Reading bond-valence parameters from an off-centre Bi ion in cubic BiFeO₃

1. The problem

In the cubic perovskite cell of BiFeO₃, Bi sits at the centre of twelve oxygen ions. A bond-valence force field gives this Bi ion an energy that depends on how well its bonds add up to its formal valence. If they add up to too little, the central position can become unstable. The task is to work backwards, from calculated energies of a displaced Bi ion to the parameters of such a force field.

Two cubic cells are treated, with lattice constants a₁ = 3.75 Å and a₂ = 3.85 Å. In each cell Bi is displaced by a vector u of length u while Fe and O stay fixed. The energies below are made for this exercise, in the form that a total-energy calculation would yield, and are rounded to the digits shown.

Cell 1:
  energy at the centre above the lowest energy, D₁ = 110 meV
  downward curvature at the centre, κ₁ = 2.73 eV/Å²

Cell 2:
  energy at the centre above the lowest energy, D₂ = 548 meV
  downward curvature at the centre, κ₂ = 5.10 eV/Å²

Here κ = −d²E/du² at u = 0, so a positive κ means an unstable centre. The lattice constants are settings of the calculation and carry no error. Each D may be off by up to 0.5 meV and each κ by up to 0.005 eV/Å², which is half a unit in the last digit.

Find the softness b, the bond length parameter R₀ and the energy scale S of the model in section 2, with error limits. Use D₁, κ₁ and D₂ for the inference, and keep κ₂ back as a check.

2. The model

A bond of length r has the valence

  s(r) = exp[(R₀ − r)/b].     (1)

The valence sum V(u) adds s over the twelve Bi–O bonds. The energy is

  E(u) = S [V(u) − V₀]²,     (2)

with V₀ = 3, the formal valence of Bi when Fe counts as +3 and O as −2. Valences are pure numbers, so S is an energy. The model assigns the whole energy change on displacement to this one term. The fit is sought for an underbonded ion, V(0) < V₀, with R > 2b, where R is the bond length at the centre.

Place Bi at the origin. The oxygen ions then lie at (±a/2, ±a/2, 0) and the positions obtained by permuting the coordinates, so R = a/√2. This gives R₁ = 2.652 Å and R₂ = 2.722 Å.

3. Why the centre becomes unstable

Let n be the unit vector from the centre to one oxygen ion. To second order in u, the valence of that bond is

  s(R) − s′(R)(n·u) + ½ s″(R)(n·u)² + ½ [s′(R)/R] [u² − (n·u)²].

The last term arises because a sideways displacement lengthens the bond. Now sum over the twelve bonds. The linear terms cancel in opposite pairs, and the sum of (n·u)² is 12u²/3 = 4u² for every direction of u. With s′ = −s/b and s″ = s/b²,

  V(u) = V(0) [1 + K u²/6],  K = 1/b² − 2/(bR).     (3)

For R > 2b, K is positive and any small displacement raises the valence sum. The bonds that shorten gain more valence than the others lose.

Insert (3) into (2) and collect the terms in u². The downward curvature at the centre is

  κ = (2/3) S [V₀ − V(0)] V(0) K.     (4)

An underbonded ion with R > 2b therefore has κ > 0 and leaves the centre. Equation (4) holds for the full sum over bonds as well, since terms of higher order in u do not alter a second derivative at u = 0.

The energy (2) cannot be negative, and it vanishes where V(u) = V₀. With the expansion (3) this happens at

  u² = 6 [V₀/V(0) − 1]/K.     (5)

The centre lies above this minimum by

  D = S [V₀ − V(0)]².     (6)

Equation (6) also holds for the full sum, provided some displacement reaches V(u) = V₀. Section 7 confirms this for both cells. Equation (5), by contrast, rests on dropping the terms of fourth and higher order in V(u). This is why the inference uses D and κ and leaves the displacement as an output.

4. From three data to three parameters

Write V₁ for V(0) in cell 1 and K₁ for K at R₁, and define

  δ = R₂ − R₁,  ρ = √(D₂/D₁),  q = V₁/(V₀ − V₁).

By (1), the valence sum at the centre of cell 2 is V₁ exp(−δ/b). The ratio of the two energies (6) then gives

  ρ = [V₀ − V₁ exp(−δ/b)]/(V₀ − V₁) = 1 + q [1 − exp(−δ/b)],

and so

  q = (ρ − 1)/[1 − exp(−δ/b)].     (7)

Dividing (4) by (6) in cell 1 gives κ₁/D₁ = (2/3) q K₁. With q from (7), everything unknown except b drops out:

  K₁/[1 − exp(−δ/b)] = H,  H = 3κ₁/[2D₁(ρ − 1)].     (8)

The right side contains data alone. To see that (8) fixes b, differentiate the logarithm of its left side with respect to ln b. The result is −A, where

  A = G₁ − B,
  G₁ = (2 − 2b/R₁)/(1 − 2b/R₁),
  B = (δ/b)/[exp(δ/b) − 1].     (9)

For 0 < b < R₁/2, G₁ exceeds 2 and B lies below 1, so A is greater than 1. The left side of (8) thus falls steadily, from infinity at b → 0 to zero at b = R₁/2. Every positive H belongs to one b in this interval.

The other parameters follow without further solving:

  V₁ = V₀ q/(1 + q),
  S = D₁(1 + q)²/V₀²,
  R₀ = R₁ + b ln(V₁/12).     (10)

5. The numbers

Step 1. The data give ρ = 2.232 and H = 30.22 Å⁻².

Step 2. Solving (8) numerically between 0 and R₁/2 gives b = 0.3705 Å.

Step 3. Equation (7) gives q = 7.090, and (10) gives V₁ = 2.629, S = 0.800 eV and R₀ = 2.0892 Å.

The valence sum lies below 3, so the ion is underbonded in cell 1. Since 2b = 0.741 Å is smaller than R₁, both conditions for the instability are met.

6. How errors in the data carry through

Let εκ, ε₁ and ε₂ be the fractional errors of κ₁, D₁ and D₂. The definition of H in (8) gives

  d ln H = εκ − (ρ − 2)ε₁/[2(ρ − 1)] − ρε₂/[2(ρ − 1)].

Because the left side of (8) has the logarithmic slope −A, the fractional error of b is

  εb = −(1/A) d ln H
     = (1/A) {−εκ + (ρ − 2)ε₁/[2(ρ − 1)] + ρε₂/[2(ρ − 1)]}.     (11)

From (7), the fractional error of q is

  εq = Bεb + ρ(ε₂ − ε₁)/[2(ρ − 1)].     (12)

Differentiating (10), with v = V₁/V₀, yields

  dV₁ = V₁(1 − v) εq,
  dS/S = ε₁ + 2v εq,
  dR₀ = b [ln(V₁/12) εb + (1 − v) εq].     (13)

The quantities εb and εq contain the same three data errors, so their limits must not be added as if they were separate. First insert (11) and (12) into (13) and collect one coefficient for each datum. Then multiply the absolute value of each coefficient by the largest fractional error of its datum, and add. This gives the largest shift to first order.

Here A = 1.48 and B = 0.908. The coefficients of εκ, ε₁ and ε₂ are

  in εb: −0.676, 0.0636, 0.612
  in εq: −0.613, −0.848, 1.46

The inferred parameters with their limits are

  b = 0.3705 ± 0.0008 Å
  R₀ = 2.0892 ± 0.0012 Å
  S = 0.800 ± 0.005 eV
  V₁ = 2.629 ± 0.002

The linear formulas can be tested by repeating the whole inference with shifted data. Lower κ₁ and raise D₁ and D₂, each by its largest error. Solving (8) again moves b by 7.72 × 10⁻⁴ Å, while the first-order limit is 7.72 × 10⁻⁴ Å.

Two rules for planning the data follow.

First, more than half of the limit on b comes from κ₁, and more than half of the limit on V₁ comes from D₁. An extra digit in κ₁ therefore sharpens b most, and an extra digit in D₁ sharpens V₁ most.

Second, the coefficient of ε₁ in (11) vanishes at ρ = 2. If the second cell is chosen so that D₂ = 4D₁, an error in D₁ does not reach b to first order.

7. Checks and use of the fitted model

The reserved curvature

Applying (4) and (6) to both cells gives

  κ₂ = κ₁ ρ exp(−δ/b) K₂/K₁,     (14)

where K₂ is K at R₂. The prediction is 5.09 eV/Å². Its error follows from

  d ln κ₂ = εκ + ½(ε₂ − ε₁) + (δ/b + G₁ − G₂) εb,

where G₂ is G₁ with R₂ in place of R₁. Collecting coefficients as before gives a limit of 0.022 eV/Å². The reserved value, 5.10 eV/Å², differs from the prediction by less than this limit plus its own rounding error. The fourth datum is thus consistent with the three-parameter model.

The displacement

Dividing (6) by (4) and comparing with (5) gives a short form for cell 1:

  u² = 4D₁/κ₁.     (15)

This yields u = 0.4015 Å. The fractional error of u is (ε₁ − εκ)/2, so the data leave a limit of 0.0013 Å.

The full sum over the twelve bonds, with the fitted parameters, reaches V(u) = V₀ at

  0.4006 Å along [100]
  0.3929 Å along [110]
  0.3915 Å along [111]

All three agree with (15) to within 5 percent. Along [111], however, the difference is larger than the limit set by the data. Had a displacement along [111] been fitted with (5), dropping the higher terms would have done more harm than rounding. In cell 2 the full sum reaches V₀ at 0.654 Å along [100], so (6) applies there too.

The direction

In the expansion (3) the displacement enters through its length alone, so all directions have the same energy. The full sum makes the distance slightly different along the three axes above, but E is zero at each of these points. The valence term therefore does not choose between [100], [110] and [111]. A force field that must select one of these as the polar axis needs a further energy term that tells them apart.

The onset

The central position changes from stable to unstable where V(0) = V₀. By (1) this occurs at the bond length

  R_c = R₁ + b ln(V₁/V₀),     (16)

which corresponds to the lattice constant √2 R_c = 3.6809 Å. The error of R_c is b[ln(v) εb + (1 − v) εq], which gives a limit of 0.0003 Å for the lattice constant. In cells smaller than this, as long as R > 2b, the model holds Bi at the centre.

With V₀/V(0) = exp[(R − R_c)/b], equation (5) becomes

  u² = 6 {exp[(R − R_c)/b] − 1}/K.     (17)

Close to the onset this reduces to u² = 6b(R − R_c)/(1 − 2b/R_c), so the displacement grows as the square root of the distance from the onset.

As an example, take a third cell with a = 3.70 Å. Equation (17) gives u = 0.207 Å, and the full sum gives 0.205 Å along [111]. The fractional difference is smaller than in cell 1, as expected for a smaller displacement in an expansion in u.

How far does Bi move off centre as the cell grows, and how long does the expansion keep up with the full sum? The plot shows the displacement at which V(u) = V₀ against the lattice constant, from (17) and from the full sum along [111], with b = 0.3705 Å and R₀ = 2.0892 Å held fixed. Both curves rise steeply just above the onset and lie close together there, while in larger cells (17) increasingly overestimates the displacement.

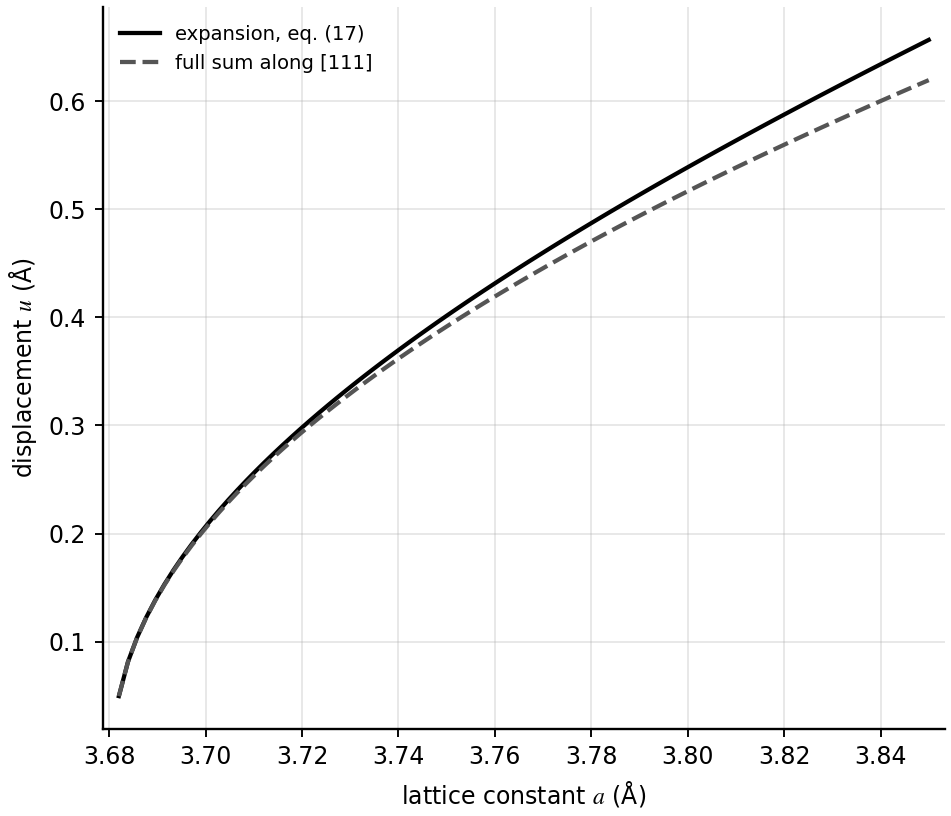

8. The procedure in brief

1. Calculate the central energy D in two cells, and the downward curvature κ in the first.
2. Form ρ and H, and solve (8) for b between 0 and R₁/2.
3. Obtain q from (7), then V₁, S and R₀ from (10).
4. Collect the error coefficients from (11) to (13) for each datum before taking absolute values.
5. Predict the curvature in the second cell from (14) and compare it with a calculated value that was not used in the fit.
6. Use (5) for a first estimate of the displacement, and the full bond sum where the data are more precise than the expansion.